# Site competition and the donor–acceptor product in SiC

When nitrogen occupies carbon sites in SiC and aluminium occupies silicon sites, each dopant competes with one host element for its place in the lattice. Raising the carbon activity at the growth surface suppresses nitrogen. At equilibrium with SiC it also lowers the silicon activity, which promotes aluminium. Two derivations, one from the free energy and one from the rates of attachment at a step, give the size of each effect and the conditions under which the two cancel in the product [N][Al].

## Conventions

The system is a model of a 6H-SiC layer growing on the Si face at reduced pressure and uniform temperature $T$. Each sublattice has $N_s$ sites per unit volume, treated as equivalent. Square brackets denote concentrations, and a bracket without a charge label counts all charge states. The dopants are dilute and do not interact with each other.

The activity $a_i$ of element $i$ at the surface is defined by its chemical potential per atom,

$$\mu_i=\mu_i^\circ+k_BT\ln a_i .$$

The reference states of Si, C and Al are the pure condensed elements at $T$, with free energies taken as independent of pressure. The reference for N is half a molecule of ideal N₂ gas at the standard pressure $P^\circ$. For a surface in equilibrium with N₂, the condition $2\mu_{\mathrm N}=\mu_{\mathrm{N_2}}$ gives $a_{\mathrm N}=(P_{\mathrm{N_2}}/P^\circ)^{1/2}$, so a fixed nitrogen activity then means a fixed partial pressure.

The control variable is the surface activity ratio

$$r=a_{\mathrm C}/a_{\mathrm{Si}} .$$

No relation between $r$ and the ratio of precursor flows is assumed.

## Route 1: minimising the free energy

### The host crystal

Adding one formula unit, of free energy $g_{\mathrm{SiC}}$, to the crystal takes one Si atom and one C atom from the surface. The total free energy changes by $g_{\mathrm{SiC}}-\mu_{\mathrm{Si}}-\mu_{\mathrm C}$, which vanishes at equilibrium. Hence

$$a_{\mathrm{Si}}a_{\mathrm C}=K\equiv\exp\frac{g_{\mathrm{SiC}}-\mu_{\mathrm{Si}}^\circ-\mu_{\mathrm C}^\circ}{k_BT},\tag{1}$$

$$a_{\mathrm C}=\sqrt{Kr},\qquad a_{\mathrm{Si}}=\sqrt{K/r}.\tag{2}$$

Neither host element can precipitate while both activities are below 1, which sets the window $K<r<1/K$.

### The dopants

Let $g_{\mathrm N}$ be the change in the crystal's free energy when a neutral N atom replaces a given C atom. The N atom comes from the surface and the C atom returns to it, so the net cost is $\varepsilon_{\mathrm N}=g_{\mathrm N}-\mu_{\mathrm N}+\mu_{\mathrm C}$. Ionising the donor moves an electron from its level $E_D$ to the Fermi level $E_F$ and costs a further $E_F-E_D$. Dopant levels are defined as free energies, so they include the degeneracy factors.

Let fractions $x_0$, $x_+$ and $x_h=1-x_0-x_+$ of the carbon sites hold neutral N, ionised N and host C. Counting the arrangements with Stirling's formula gives the free energy per site, relative to the undoped crystal:

$$\omega=x_0\varepsilon_{\mathrm N}+x_+(\varepsilon_{\mathrm N}+E_F-E_D)+k_BT\,(x_0\ln x_0+x_+\ln x_++x_h\ln x_h).\tag{3}$$

This function is convex, so its stationary point is its minimum. Setting the derivatives with respect to $x_0$ and $x_+$ to zero gives

$$\frac{x_0}{x_h}=e^{-\varepsilon_{\mathrm N}/k_BT},\qquad \frac{x_+}{x_0}=e^{(E_D-E_F)/k_BT}.$$

In the dilute limit $x_h\to1$. Writing the chemical potentials in terms of activities,

$$[\mathrm N^0]=N_sK_{\mathrm N}\frac{a_{\mathrm N}}{a_{\mathrm C}},\qquad [\mathrm N^+]=[\mathrm N^0]\,e^{(E_D-E_F)/k_BT},\tag{4}$$

with $K_{\mathrm N}=\exp[-(g_{\mathrm N}-\mu_{\mathrm N}^\circ+\mu_{\mathrm C}^\circ)/k_BT]$.

On the silicon sublattice a neutral Al atom costs $g_{\mathrm{Al}}-\mu_{\mathrm{Al}}+\mu_{\mathrm{Si}}$, and filling its acceptor level $E_A$ costs $E_A-E_F$. The same minimisation, followed by (1), gives

$$[\mathrm{Al}^0]=N_sK_{\mathrm{Al}}\frac{a_{\mathrm{Al}}}{a_{\mathrm{Si}}}=N_s\frac{K_{\mathrm{Al}}}{K}\,a_{\mathrm{Al}}a_{\mathrm C},\qquad [\mathrm{Al}^-]=[\mathrm{Al}^0]\,e^{(E_F-E_A)/k_BT},\tag{5}$$

with $K_{\mathrm{Al}}=\exp[-(g_{\mathrm{Al}}-\mu_{\mathrm{Al}}^\circ+\mu_{\mathrm{Si}}^\circ)/k_BT]$.

Equations (4) and (5) are the **site-competition law**. At a fixed Fermi level, [N] varies as $a_{\mathrm N}/a_{\mathrm C}$ and [Al] as $a_{\mathrm{Al}}a_{\mathrm C}$. By (2), they vary as $r^{-1/2}$ and $r^{1/2}$.

### The product

Multiplying (4) by (5) removes $a_{\mathrm C}$:

$$[\mathrm N^0][\mathrm{Al}^0]=N_s^2\,\frac{K_{\mathrm N}K_{\mathrm{Al}}}{K}\,a_{\mathrm N}a_{\mathrm{Al}},\tag{6}$$

$$\Pi\equiv[\mathrm N^+][\mathrm{Al}^-]=[\mathrm N^0][\mathrm{Al}^0]\,e^{(E_D-E_A)/k_BT}.\tag{7}$$

Both products are independent of $r$ and of $E_F$. Inserting one N and one Al displaces one C and one Si, whose chemical potentials enter as the sum fixed by (1). The electron released by the donor is taken up by the acceptor, so $E_F$ cancels too.

### When the dopants move the Fermi level

Take the crystal to be locally neutral, with non-degenerate electron and hole densities

$$n=N_ce^{(E_F-E_c)/k_BT},\qquad p=N_ve^{(E_v-E_F)/k_BT},\qquad np=n_i^2 .$$

Here $E_c$ and $E_v$ are the band edges and $N_c$ and $N_v$ the effective densities of states, all at the growth temperature.

Let $D=D_1r^{-1/2}$ and $A=A_1r^{1/2}$ be the values of $[\mathrm N^+]$ and $[\mathrm{Al}^-]$ that (4) and (5) give when $n=n_i$. Then $D_1\propto a_{\mathrm N}$, $A_1\propto a_{\mathrm{Al}}$ and $\Pi=D_1A_1$. With $z=n/n_i$, the ionised concentrations are $[\mathrm N^+]=D/z$ and $[\mathrm{Al}^-]=Az$. Neutrality, $n+[\mathrm{Al}^-]=p+[\mathrm N^+]$, becomes $(n_i+A)z=(n_i+D)/z$, so

$$z=\sqrt{\frac{n_i+D}{n_i+A}}.\tag{8}$$

Logarithmic differentiation gives the exponents:

$$\frac{d\ln[\mathrm N^+]}{d\ln r}=-\frac{d\ln[\mathrm{Al}^-]}{d\ln r}=-\frac12+\frac14\left(\frac{D}{n_i+D}+\frac{A}{n_i+A}\right).\tag{9}$$

For $D,A\ll n_i$ the crystal is intrinsic during growth and the nitrogen exponent is $-1/2$. For $D\gg n_i\gg A$ it is $-1/4$. The aluminium exponent is equal and opposite in each case.

To obtain the total concentrations, define $n_D=N_ce^{(E_D-E_c)/k_BT}$ and $p_A=N_ve^{(E_v-E_A)/k_BT}$. Equations (4) and (5) give $[\mathrm N]=[\mathrm N^+](1+n/n_D)$ and $[\mathrm{Al}]=[\mathrm{Al}^-](1+p/p_A)$, so

$$[\mathrm N][\mathrm{Al}]=\Pi\left(1+\frac{n}{n_D}\right)\left(1+\frac{p}{p_A}\right).\tag{10}$$

The total product is therefore independent of $r$ in either of two limits: the crystal is intrinsic, so that $n$ and $p$ are fixed, or both dopants are fully ionised, with $n\ll n_D$ and $p\ll p_A$.

### A model layer

Take $T$ = 1800 K and the following assumed parameters at that temperature:

- a band gap of 2.4 eV, with $N_c=N_v$ = 5 × 10²⁰ cm⁻³;
- $E_c-E_D$ = 0.2 eV and $E_A-E_v$ = 0.4 eV;
- $K$ = 0.02, which allows $r$ between 0.02 and 50;
- $A_1$ = 2 × 10¹⁵ cm⁻³;
- $D_1$ = 10¹⁶ cm⁻³ for a drift layer and 2 × 10¹⁸ cm⁻³ for a heavily doped layer.

These give $n_i$ = 2.18 × 10¹⁷ cm⁻³. Equations (8) and (10) then yield the following values for the model.

| Layer | $r$ | [N] (cm⁻³) | [Al] (cm⁻³) | [N][Al]/Π |
|---|---|---|---|---|
| Drift | 0.1 | 2.96 × 10¹⁶ | 6.79 × 10¹⁴ | 1.0071 |
| Drift | 1 | 9.84 × 10¹⁵ | 2.05 × 10¹⁵ | 1.0073 |
| Drift | 10 | 3.19 × 10¹⁵ | 6.32 × 10¹⁵ | 1.0074 |
| Heavy | 0.1 | 1.17 × 10¹⁸ | 3.46 × 10¹⁵ | 1.0097 |
| Heavy | 1 | 6.33 × 10¹⁷ | 6.36 × 10¹⁵ | 1.0069 |
| Heavy | 10 | 3.26 × 10¹⁷ | 1.23 × 10¹⁶ | 1.0061 |

At $r=1$ the nitrogen exponent (9) is −0.487 in the drift layer and −0.272 in the heavily doped layer. Despite this difference, the total product lies within 1 % of $\Pi$ in all six cases. Ionised donors and acceptors balance where $D=A$, at $r=D_1/A_1$. For the drift layer this is $r$ = 5.0, and above it acceptors are in the majority.

Does the product stay constant across the whole window of $r$, even where the majority dopant changes? The plot shows [N], [Al] and their geometric mean for the drift layer at $T$ = 1800 K, with both dopant activities fixed. Nitrogen falls nearly as $r^{-1/2}$ and aluminium rises nearly as $r^{1/2}$, and the two cross close to $r$ = 5.0, while their geometric mean stays within 1 % of $\sqrt{\Pi}$ = 4.47 × 10¹⁵ cm⁻³ throughout.

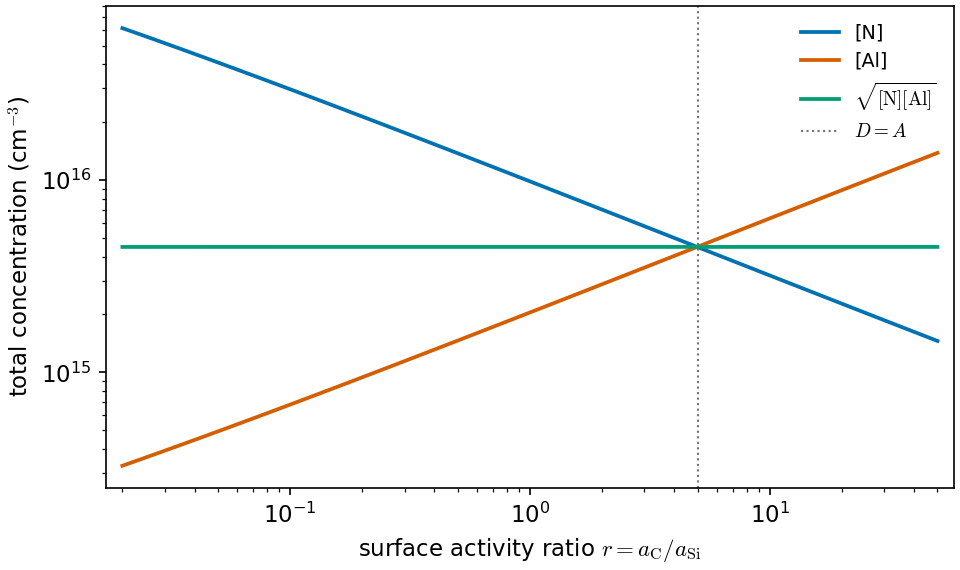

## Route 2: attachment and burial at a kink

### Growth of the host

Model the growth site as a kink on a surface step, at the end of a row that lengthens by filling Si and C sites alternately. An atom of element $i$ attaches to a vacant site of its own sublattice at the rate $u_i=\kappa_ia_i$. It detaches at the rate $d_i$ as long as it is the end atom, and covered atoms cannot move. The constants $\kappa_i$ and $d_i$ are independent of $r$ and of whether the atom underneath is a dopant. Dopants are treated as neutral and to first order in their attachment rates, so the host atoms set the motion of the kink.

Let $f_{\mathrm C}$ and $f_{\mathrm{Si}}=1-f_{\mathrm C}$ be the probabilities that the next vacant site is a C site or a Si site. A kink awaiting C changes state when C attaches or when the end Si atom leaves, and conversely for a kink awaiting Si. In the steady state

$$f_{\mathrm C}(u_{\mathrm C}+d_{\mathrm{Si}})=f_{\mathrm{Si}}(u_{\mathrm{Si}}+d_{\mathrm C}).$$

With $\Sigma=u_{\mathrm C}+u_{\mathrm{Si}}+d_{\mathrm C}+d_{\mathrm{Si}}$, the solution is $f_{\mathrm C}=(u_{\mathrm{Si}}+d_{\mathrm C})/\Sigma$ and $f_{\mathrm{Si}}=(u_{\mathrm C}+d_{\mathrm{Si}})/\Sigma$. The net number of formula units added per unit time is

$$J=u_{\mathrm C}f_{\mathrm C}-d_{\mathrm C}f_{\mathrm{Si}}=\frac{d_{\mathrm C}d_{\mathrm{Si}}(S-1)}{\Sigma},\qquad S=\frac{a_{\mathrm{Si}}a_{\mathrm C}}{K'},\qquad K'=\frac{d_{\mathrm C}d_{\mathrm{Si}}}{\kappa_{\mathrm C}\kappa_{\mathrm{Si}}}.\tag{11}$$

The row grows when the saturation ratio $S$ exceeds 1. It stands still at $a_{\mathrm{Si}}a_{\mathrm C}=K'$, so the fixed activity product emerges here from the rates.

### Burial of a dopant

Let $w_{\mathrm C}$ be the rate at which an end atom on a C site is covered by a Si atom that does not leave again. Each C site of the grown row is buried in this way once, and the row ends on a C site with probability $f_{\mathrm{Si}}$. Therefore $J=w_{\mathrm C}f_{\mathrm{Si}}$. Likewise $J=w_{\mathrm{Si}}f_{\mathrm C}$ for Si sites, so

$$w_{\mathrm C}=\frac{d_{\mathrm C}d_{\mathrm{Si}}(S-1)}{u_{\mathrm C}+d_{\mathrm{Si}}},\qquad w_{\mathrm{Si}}=\frac{d_{\mathrm C}d_{\mathrm{Si}}(S-1)}{u_{\mathrm{Si}}+d_{\mathrm C}}.\tag{12}$$

A temporary cover returns the kink to the state it had before. The fate of a newly attached atom is thus decided between permanent burial and detachment. An N atom stays with probability $w_{\mathrm C}/(w_{\mathrm C}+d_{\mathrm N})$, and a C atom with probability $w_{\mathrm C}/(w_{\mathrm C}+d_{\mathrm C})$. They arrive at the rates $u_{\mathrm N}f_{\mathrm C}$ and $u_{\mathrm C}f_{\mathrm C}$. The ratio of the two buried fluxes is the site fraction $x_{\mathrm N}=[\mathrm N]/N_s$:

$$x_{\mathrm N}=\frac{u_{\mathrm N}}{u_{\mathrm C}}\,\frac{w_{\mathrm C}+d_{\mathrm C}}{w_{\mathrm C}+d_{\mathrm N}}=K'_{\mathrm N}\frac{a_{\mathrm N}}{a_{\mathrm C}}\Phi_{\mathrm N},\qquad \Phi_{\mathrm N}=\frac{1+w_{\mathrm C}/d_{\mathrm C}}{1+w_{\mathrm C}/d_{\mathrm N}},\tag{13}$$

where $K'_{\mathrm N}=\kappa_{\mathrm N}d_{\mathrm C}/(\kappa_{\mathrm C}d_{\mathrm N})$. The same count on the Si sites gives

$$x_{\mathrm{Al}}=K'_{\mathrm{Al}}\frac{a_{\mathrm{Al}}}{a_{\mathrm{Si}}}\Phi_{\mathrm{Al}},\qquad \Phi_{\mathrm{Al}}=\frac{1+w_{\mathrm{Si}}/d_{\mathrm{Si}}}{1+w_{\mathrm{Si}}/d_{\mathrm{Al}}},\tag{14}$$

where $K'_{\mathrm{Al}}=\kappa_{\mathrm{Al}}d_{\mathrm{Si}}/(\kappa_{\mathrm{Si}}d_{\mathrm{Al}})$. Since $a_{\mathrm{Si}}a_{\mathrm C}=K'S$, the product is

$$x_{\mathrm N}x_{\mathrm{Al}}=\frac{K'_{\mathrm N}K'_{\mathrm{Al}}}{K'}\,a_{\mathrm N}a_{\mathrm{Al}}\,\frac{\Phi_{\mathrm N}\Phi_{\mathrm{Al}}}{S}.\tag{15}$$

### The limit of slow growth

Equation (12) shows that $0<w_{\mathrm C}/d_{\mathrm C}<S-1$ for any $r$. It follows that

$$\frac{1}{1+(S-1)\,d_{\mathrm C}/d_{\mathrm N}}<\Phi_{\mathrm N}<S,\tag{16}$$

and the same bounds hold for $\Phi_{\mathrm{Al}}$ with $d_{\mathrm{Si}}/d_{\mathrm{Al}}$ in the denominator. Both factors tend to 1 as $S\to1$, leaving

$$x_{\mathrm N}=K'_{\mathrm N}\frac{a_{\mathrm N}}{a_{\mathrm C}},\qquad x_{\mathrm{Al}}=\frac{K'_{\mathrm{Al}}}{K'}\,a_{\mathrm{Al}}a_{\mathrm C},\qquad x_{\mathrm N}x_{\mathrm{Al}}=\frac{K'_{\mathrm N}K'_{\mathrm{Al}}}{K'}\,a_{\mathrm N}a_{\mathrm{Al}}.\tag{17}$$

This is again the site-competition law, with a product independent of $r$.

At finite supersaturation the product can depend on $r$ through the burial rates. Assume a model kink with $\kappa_{\mathrm C}=\kappa_{\mathrm{Si}}$, $d_{\mathrm C}=d_{\mathrm{Si}}=d$, $d_{\mathrm N}/d$ = 0.1 and $d_{\mathrm{Al}}/d$ = 0.5. Then $u_{\mathrm C}=d\sqrt{Sr}$ and $u_{\mathrm{Si}}=d\sqrt{S/r}$. Raising $r$ from 0.1 to 10 multiplies the product (15) by 1.04 at $S$ = 1.01 and by 1.60 at $S$ = 2. In this model, holding $a_{\mathrm{Si}}a_{\mathrm C}$ constant away from equilibrium does not hold the product constant.

## What each route assumes

**Both routes** take dilute, non-interacting dopants, with N confined to C sites and Al to Si sites. This excludes N–Al pairs. The temperature and both dopant activities stay fixed while $r$ changes, and no second phase forms.

**Route 1** assumes that host atoms, dopants and electrons reach equilibrium with the surface, and that the composition is retained as the layer thickens. It assumes no growth mechanism, so the crystal face does not appear in its constants. The products (6) and (7) need nothing further. Equations (8) to (10) add local neutrality and non-degenerate carriers. The total concentrations follow $r^{-1/2}$ and $r^{1/2}$ when the Fermi level is fixed. Their product is constant when the Fermi level is fixed or both dopants are fully ionised.

**Route 2** replaces equilibrium with a mechanism: alternate addition at a kink, attachment proportional to activity, host rates unaffected by dopants, and immobile buried atoms. The crystal face enters through the rate constants. Taking these as independent of $r$ leaves out any effect of a moving Fermi level. By (15) and (16), the law follows when $S-1$ is small compared with each of 1, $d_{\mathrm N}/d_{\mathrm C}$ and $d_{\mathrm{Al}}/d_{\mathrm{Si}}$.

If both routes describe the same crystal with neutral dopants, the state reached as $S\to1$ is its equilibrium state. Comparing (11) and (17) with (1), (4) and (5) then requires $K'=K$, $K'_{\mathrm N}=K_{\mathrm N}$ and $K'_{\mathrm{Al}}=K_{\mathrm{Al}}$. The individual rates may depend on the face, but these three combinations of them are fixed by the bulk free energies.